\section*{Question}

\textbf{Why does the time to a fixed dust-cake pressure drop scale as $U^{-2}$?}

I am sizing a flat sintered metal filter that takes alumina powder out of a process exhaust. The gas carries $2$ g/m$^3$ of dust, the face velocity is $2$ cm/s, and I want to clean the filter when the drop across the cake reaches $2$ kPa. The formula I have for an incompressible cake that collects all the dust is
\begin{equation}
\Delta P=\frac{180\,\mu\,(1-\varepsilon)\,c\,U^{2}\,t}{\rho_p\,d^{2}\,\varepsilon^{3}},
\label{eq:result}
\end{equation}
where $\mu$ is the gas viscosity, $\varepsilon$ the cake porosity, $c$ the dust concentration, $U$ the face velocity, $t$ the time, and $\rho_p$ and $d$ the density and diameter of the grains. Darcy's law is linear in velocity, so where does the square come from? Can the formula be derived in two independent ways, and which of its ingredients, the 180 in particular, are assumptions?

\section*{Answer}

One factor of $U$ is viscous: pushing gas through a given cake takes a pressure drop proportional to $U$. The other is delivery: the amount of cake present at time $t$ is proportional to $Ut$.

The first derivation below treats the pores as channels and balances the forces on the gas in them. The second solves the flow around one grain and adds up the power dissipated around all the grains. Both give
\begin{equation}
\Delta P=K\,\frac{\mu\,(1-\varepsilon)\,c\,U^{2}\,t}{\rho_p\,d^{2}\,\varepsilon^{3}},
\label{eq:general}
\end{equation}
with a pure number $K$ that is independent of $U$, $c$ and $t$. The first route gives $K=180$ once two shape parameters are assumed. The second has no shape parameter and gives $K$ as a function of porosity, which passes through 180 at $\varepsilon=0.577$.

\subsection*{Conventions and shared premises}

The face velocity $U$ is the volume flow divided by the filter area. The concentration $c$ is the dust mass per unit volume of incoming aerosol. Both refer to the temperature and pressure at the filter, and both are constant in time. The porosity $\varepsilon$ is the fraction of the cake volume occupied by gas, and $\rho_p$ is the density of a grain, so the bulk density of the cake is $\rho_p(1-\varepsilon)$. The drop $\Delta P$ is the upstream pressure minus the downstream pressure across the cake, with the drop across the sintered metal excluded.

The following premises hold throughout.
\begin{enumerate}
\item The gas is Newtonian, with constant viscosity and density. It does not slip on solid surfaces, and its inertia and weight are left out, so at each instant it obeys the Stokes equations $\nabla p=\mu\nabla^2\mathbf u$ and $\nabla\cdot\mathbf u=0$.
\item The grains are equal, nonporous spheres that travel with the gas until they are captured.
\item The filter is clean at $t=0$. Every arriving grain stays on top of the cake, and none enters the pores of the metal.
\item The cake is flat, uniform and incompressible: $\varepsilon$ is independent of depth, load, time and $U$. Its thickness $L$ is large compared with $d$, and it is treated as bulk material up to its faces.
\item The aerosol is dilute, $c\ll\rho_p(1-\varepsilon)$.
\end{enumerate}

\subsection*{Route 1: force balance in equivalent channels}

\textbf{Flow in one channel.} Take a straight channel of uniform cross-section with area $S$ and perimeter $\ell$, and define its hydraulic radius as $R_h=S/\ell$. Let $G$ be the pressure fall per unit length. In fully developed flow the pressure force on each fluid element balances the viscous force, so the axial velocity $w$ obeys
\begin{equation}
\mu\nabla_\perp^2 w=-G,\qquad w=0\ \text{on the wall},
\label{eq:poisson}
\end{equation}
where $\nabla_\perp^2$ is the Laplacian in the cross-section. The equation is linear, so $w$ is proportional to $G/\mu$. Enlarging the cross-section at fixed shape multiplies $w$ by the square of the scale factor. The mean velocity can therefore be written
\begin{equation}
v=\frac{G\,R_h^{2}}{k_0\,\mu},
\label{eq:mean}
\end{equation}
where the number $k_0$ is fixed by the shape of the cross-section.

For a circle of radius $R$, the solution of \eqref{eq:poisson} is $w=G(R^2-r^2)/(4\mu)$. Its mean is $GR^2/(8\mu)$ and $R_h=R/2$, so $k_0=2$. For a slit between parallel walls at $y=\pm h$, the solution is $w=G(h^2-y^2)/(2\mu)$. Its mean is $Gh^2/(3\mu)$ and $R_h=h$, so $k_0=3$.

\textbf{From channels to a cake.} Replace the pore space by $n$ identical channels per unit filter area. Each has length $\tau L$, where $\tau\ge1$ is the tortuosity. Require the channels to have the same volume and the same wall area as the real pores. A sphere has surface $6/d$ per unit of its own volume, and point contacts cover none of that surface. Per unit volume of cake, the two requirements read
\begin{equation}
nS\tau=\varepsilon,\qquad n\ell\tau=\frac{6(1-\varepsilon)}{d}.
\label{eq:match}
\end{equation}
Their ratio fixes the hydraulic radius:
\begin{equation}
R_h=\frac{\varepsilon\,d}{6(1-\varepsilon)}.
\label{eq:rh}
\end{equation}

The channels carry the whole flow, so $U=nSv$. The pressure falls by $\Delta P$ over the length $\tau L$. With the first of \eqref{eq:match},
\begin{equation}
v=\frac{\tau U}{\varepsilon},\qquad G=\frac{\Delta P}{\tau L}.
\label{eq:vg}
\end{equation}
The tortuosity thus enters twice: a longer path raises the speed needed to carry a given flow, and it lowers the gradient that a given pressure drop supplies. Inserting \eqref{eq:rh} and \eqref{eq:vg} in \eqref{eq:mean} gives the Kozeny--Carman law,
\begin{equation}
\Delta P=\frac{k_0\tau^2\mu UL}{\varepsilon R_h^2}
=36\,k_0\tau^2\,\frac{\mu(1-\varepsilon)^2\,U L}{\varepsilon^3d^2}.
\label{eq:kc}
\end{equation}

Now assume $k_0=2.5$, midway between the circle and the slit. Assume also $\tau^2=2$, which corresponds to channels at an angle $\pi/4$ to the filter normal. Then $k_0\tau^2=5$, and the coefficient in \eqref{eq:kc} is $36\times5=180$.

\textbf{Growth of the cake.} The cake surface moves upstream at the speed $dL/dt$ and meets grains that approach at the speed $U$. Conservation of solid mass gives
\begin{equation}
\rho_p(1-\varepsilon)\frac{dL}{dt}=c\left(U+\frac{dL}{dt}\right).
\label{eq:front}
\end{equation}
With $L(0)=0$ the solution is
\begin{equation}
L=\frac{cUt}{\rho_p(1-\varepsilon)}\,\frac{1}{1-\delta},\qquad
\delta=\frac{c}{\rho_p(1-\varepsilon)}.
\label{eq:thick}
\end{equation}
By premise 5 we replace $1/(1-\delta)$ by 1, which lowers $L$ by the fraction $\delta$. Substituting this thickness in \eqref{eq:kc} cancels one factor of $1-\varepsilon$ and brings in the second factor of $U$:
\begin{equation}
\Delta P=\frac{180\,\mu(1-\varepsilon)^2U}{\varepsilon^3d^2}\cdot\frac{cUt}{\rho_p(1-\varepsilon)}
=\frac{180\,\mu(1-\varepsilon)\,cU^2t}{\rho_p d^2\varepsilon^3}.
\label{eq:route1}
\end{equation}
This is \eqref{eq:result}.

\subsection*{Route 2: dissipation around each grain}

This route counts grains and finds the power that each one costs. It uses no hydraulic radius, tortuosity or cake thickness.

\textbf{The cell.} Give each grain, of radius $a=d/2$, a concentric spherical cell of radius $\beta a$ that contains its share of the gas. The cell has the porosity of the cake when
\begin{equation}
\beta=(1-\varepsilon)^{-1/3}.
\label{eq:beta}
\end{equation}
Use spherical coordinates centred on the grain, with $\theta$ measured from the mean flow direction $z$, and put $s=r/a$. On the grain, $s=1$, the velocity vanishes. On the cell surface, $s=\beta$, impose Happel's conditions: the radial velocity is $u_r=U\cos\theta$, and the shear stress $\sigma_{r\theta}$ is zero, so that neighbouring cells exert no friction on each other.

The first condition makes $U$ the face velocity. Since $\nabla\cdot\mathbf u=0$, the divergence theorem gives
\begin{equation}
\int u_z\,dV=\oint z\,u_r\,dS=\frac{4\pi}{3}(\beta a)^3\,U,
\label{eq:avg}
\end{equation}
so the velocity averaged over the whole cell, with zero inside the grain, is $U$.

\textbf{The flow.} The boundary conditions suggest the form
\begin{equation}
u_r=U\,\frac{f(s)}{s^2}\cos\theta,\qquad
u_\theta=-U\,\frac{f'(s)}{2s}\sin\theta,
\label{eq:vel}
\end{equation}
which has zero divergence for any $f$. With $g=f''-2f/s^2$, the two components of the Stokes equation become
\begin{equation}
\frac{\partial p}{\partial s}=\frac{\mu U}{a}\,\frac{g}{s^2}\cos\theta,\qquad
\frac{\partial p}{\partial\theta}=-\frac{\mu U}{2a}\,g'\sin\theta.
\label{eq:stokes}
\end{equation}
Equality of the mixed derivatives of $p$ requires $g''=2g/s^2$, so $g$ is a combination of $1/s$ and $s^2$. The operation that turns $f$ into $g$ sends $s^j$ to $(j-2)(j+1)s^{j-2}$. Hence, with the constant in the pressure set to zero,
\begin{equation}
f=\frac{A}{s}+Bs+Cs^2+Ds^4,\qquad
p=\frac{\mu U}{a}\left(\frac{B}{s^2}+10Ds\right)\cos\theta.
\label{eq:fp}
\end{equation}
The Newtonian stresses that follow from \eqref{eq:vel} and \eqref{eq:fp} are
\begin{equation}
\sigma_{rr}=-p+2\mu\frac{\partial u_r}{\partial r}
=-\frac{3\mu U}{a}\left(\frac{2A}{s^4}+\frac{B}{s^2}+2Ds\right)\cos\theta,
\label{eq:srr}
\end{equation}
\begin{equation}
\sigma_{r\theta}=\mu\left[r\frac{\partial}{\partial r}\frac{u_\theta}{r}+\frac1r\frac{\partial u_r}{\partial\theta}\right]
=-\frac{3\mu U}{a}\left(\frac{A}{s^4}+Ds\right)\sin\theta.
\label{eq:srt}
\end{equation}

Zero shear at $s=\beta$ gives $A=-\beta^5D$. The conditions on the grain are $f(1)=f'(1)=0$, that is, $A+B+C+D=0$ and $-A+B+2C+4D=0$. They give $B=(3\beta^5+2)D$ and $C=-(2\beta^5+3)D$. The last condition, $f(\beta)=\beta^2$, then fixes $D=-\beta/M$, where
\begin{equation}
M=2\beta^6-3\beta^5+3\beta-2=(\beta-1)^3(\beta+1)(2\beta^2+\beta+2).
\label{eq:M}
\end{equation}

\textbf{Force and power.} Integrate the $z$ component of the traction over any sphere with $1\le s\le\beta$. The terms in $A$ and $D$ cancel, and the force on the grain is
\begin{equation}
F=\oint(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta)\,dS
=-4\pi\mu aUB=3\pi\mu dU\,\Omega,
\label{eq:force}
\end{equation}
with
\begin{equation}
\Omega=\frac{2\beta(3\beta^5+2)}{3M}.
\label{eq:omega}
\end{equation}
As $\beta\to\infty$, $\Omega\to1$, and \eqref{eq:force} becomes Stokes' drag on an isolated sphere.

In Stokes flow the power dissipated in a volume equals the work done per unit time on its boundary. The grain is at rest and does no work. On the cell surface the shear stress vanishes and $u_r=U\cos\theta$, so the power dissipated in one cell is
\begin{equation}
W=\oint\sigma_{rr}u_r\,dS=U\oint\sigma_{rr}\cos\theta\,dS=UF.
\label{eq:power}
\end{equation}

\textbf{Counting the grains.} In the dilute limit a mass $cUt$ has arrived on unit filter area by the time $t$. Each grain has mass $\pi\rho_pd^3/6$, so the number of cells per unit area is
\begin{equation}
N=\frac{6\,cUt}{\pi\rho_pd^3}.
\label{eq:count}
\end{equation}
A gas volume $U$ per unit area and time enters the cake at a pressure higher by $\Delta P$ than that at which it leaves. The power supplied per unit area is therefore $U\Delta P$, and it equals the dissipation $NW$. Thus $\Delta P=NF$, or
\begin{equation}
\Delta P=\frac{18\,\Omega\,\mu\,cU^2t}{\rho_pd^2}.
\label{eq:route2}
\end{equation}

The dependence on $\mu$, $c$, $U$, $t$, $\rho_p$ and $d$ is already that of \eqref{eq:result}. To display the porosity factor, use \eqref{eq:beta} to write
\begin{equation}
\frac{\varepsilon^3}{1-\varepsilon}=\frac{(\beta-1)^3(\beta^2+\beta+1)^3}{\beta^6}.
\label{eq:por}
\end{equation}
The factor $(\beta-1)^3$ is the one that appears in \eqref{eq:M}, so it cancels in the product $18\,\Omega\,\varepsilon^3/(1-\varepsilon)$. Equation \eqref{eq:route2} then takes the form \eqref{eq:general}, with $K$ equal to
\begin{equation}
K_{\mathrm{cell}}=\frac{12\,(3\beta^5+2)(\beta^2+\beta+1)^3}{\beta^5(\beta+1)(2\beta^2+\beta+2)}.
\label{eq:kcell}
\end{equation}
This coefficient tends to the finite value $162$ as $\varepsilon\to0$. The factor $\varepsilon^{-3}$, which route 1 obtained from the channel speed and the hydraulic radius, comes here from the triple zero of $M$. Solving $K_{\mathrm{cell}}=180$ gives $\varepsilon=0.577$, and at that porosity route 2 reproduces \eqref{eq:result} with its coefficient.

\subsection*{What each route assumes}

\textbf{Both routes} use premises 1 to 5, and the scaling with velocity rests on these. Premise 1 makes the drop across a given cake linear in $U$. Premises 2, 3 and 5 make the deposited mass per area equal to $cUt$. Premise 4 makes each added layer contribute the same resistance as the one before, whatever the velocity at which it was laid down. The geometry of the pores then enters through the number $K$.

\textbf{Route 1} adds three premises. The pore space acts as a set of identical channels, each of constant cross-section and with fully developed flow. The volume and wall area of those channels equal those of the pores. The shape factor and tortuosity satisfy $k_0\tau^2=5$ at any porosity. The 180 is thus an assumed value: the derivation yields $36k_0\tau^2$ and supplies no equation for $k_0\tau^2$. With the same assumed $\tau^2=2$, circular channels would give $144$ and slits $216$.

\textbf{Route 2} adds a different set. Every grain has the same surroundings. These are represented by a concentric shell of gas with the right volume, although spherical cells do not fill space and the model grains do not touch. The outer surface of the shell carries the radial velocity of the mean flow and no shear stress. These choices leave no free number, so $K_{\mathrm{cell}}$ is a calculated property of this cell model.

The two coefficients compare as follows.
\begin{center}
\begin{tabular}{ccc}
\hline
$\varepsilon$ & $K_{\mathrm{cell}}$ & $K_{\mathrm{cell}}/180$\\
\hline
$0.4$ & $163$ & $0.91$\\
$0.5$ & $171$ & $0.95$\\
$0.6$ & $184$ & $1.02$\\
$0.7$ & $209$ & $1.16$\\
$0.9$ & $408$ & $2.27$\\
\hline
\end{tabular}
\end{center}
In the first three rows the ratio is within a tenth of unity, and in the last it exceeds 2. The routes separate as $\varepsilon\to1$. At fixed deposited mass, \eqref{eq:route1} then tends to zero, while \eqref{eq:route2} tends to $18\mu cU^2t/(\rho_pd^2)$, the summed Stokes drag of isolated grains. The two routes therefore agree on the factor $cU^2t$ at every porosity, while their agreement on the coefficient depends on $\varepsilon$.

The comparison of the two coefficients is plotted against porosity, with $K_{\mathrm{cell}}$ from \eqref{eq:kcell} as the curve and the route 1 values at $\tau^2=2$ as horizontal lines: 216 for slits, 180 for the assumed $k_0=2.5$, and 144 for circular channels. The curve is nearly flat for dense cakes, crosses the middle line at $\varepsilon=0.577$, and is still between the two outer lines at $\varepsilon=0.7$. For more open cakes it rises steeply above all three.

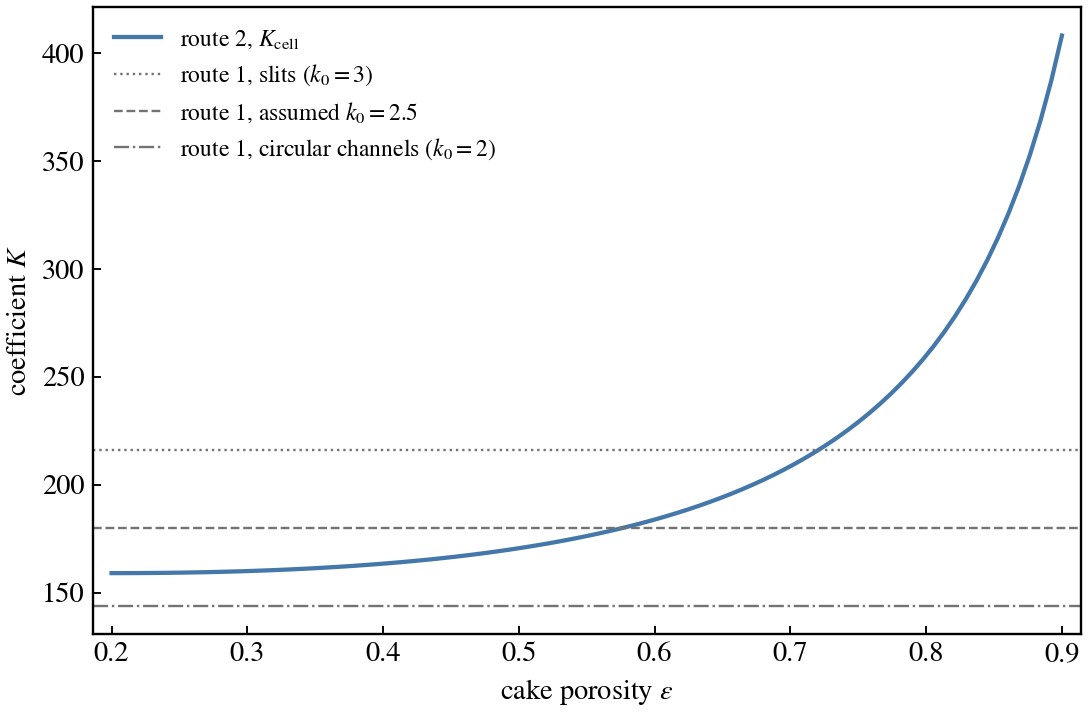

\subsection*{The time to a fixed pressure drop}

Setting $\Delta P=\Delta P_*$ in \eqref{eq:general} gives the time $t_*$ and the collected mass per area $m_*=cUt_*$:
\begin{equation}
t_*=\frac{\rho_pd^2\varepsilon^3\,\Delta P_*}{K\mu(1-\varepsilon)\,c\,U^2},\qquad
m_*=\frac{\rho_pd^2\varepsilon^3\,\Delta P_*}{K\mu(1-\varepsilon)\,U}.
\label{eq:time}
\end{equation}
At fixed $c$, doubling $U$ halves the mass that the filter can hold at the limit and delivers that mass twice as fast. The time falls to a quarter on either route.

For your filter, represent the alumina by model grains with an assumed density of $4000$ kg/m$^3$ and an assumed diameter of $2$ $\mu$m. Assume also a porosity of $0.6$ and a gas viscosity of $2 \times 10^{-5}$ Pa\,s. The following values belong to this model, with your $c=2$ g/m$^3$ and $\Delta P_*=2$ kPa. The last two columns use route 1, and $L_*$ is the thickness at $t_*$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$U$ (cm/s) & $t_*$, route 1 (min) & $t_*$, route 2 (min) & $m_*$ (g/m$^2$) & $L_*$ ($\mu$m)\\
\hline
$1$ & $400$ & $392$ & $480$ & $300$\\
$2$ & $100$ & $97.9$ & $240$ & $150$\\
$4$ & $25$ & $24.5$ & $120$ & $75$\\
\hline
\end{tabular}
\end{center}
At your velocity the model cake reaches the limit when it is $75$ grain diameters thick. The fraction dropped from \eqref{eq:thick} is $\delta=1.25 \times 10^{-6}$.

The exponent $-2$ refers to fixed concentration. If the process instead fixes the dust mass rate $\dot m$, then a gas flow $Q$ through a filter of area $A_f$ has $c=\dot m/Q$ and $U=Q/A_f$. Equation \eqref{eq:time} gives
\begin{equation}
t_*\propto\frac{A_f^2}{\dot m\,Q}.
\label{eq:area}
\end{equation}
Doubling the area multiplies the time by four. Doubling the flow with clean dilution gas of the same viscosity halves the time, although it also halves the concentration.

The exponent also refers to a limit on the cake alone. Let the sintered metal add a drop $\mu R_mU$ in series, with constant resistance $R_m$, and let $\Delta P_*$ now limit the total. The metal takes the fraction $x=\mu R_mU/\Delta P_*$ of the allowance. For $x<1$ the time to the limit is
\begin{equation}
t_{\mathrm{tot}}=(1-x)\,t_*,\qquad
\frac{d\ln t_{\mathrm{tot}}}{d\ln U}=-2-\frac{x}{1-x}.
\label{eq:total}
\end{equation}
With an assumed $R_m=10^{9}$ m$^{-1}$ and $U=2$ cm/s, the model has $x=0.20$. Route 1 then gives $t_{\mathrm{tot}}=80$ min and a local exponent of $-2.25$.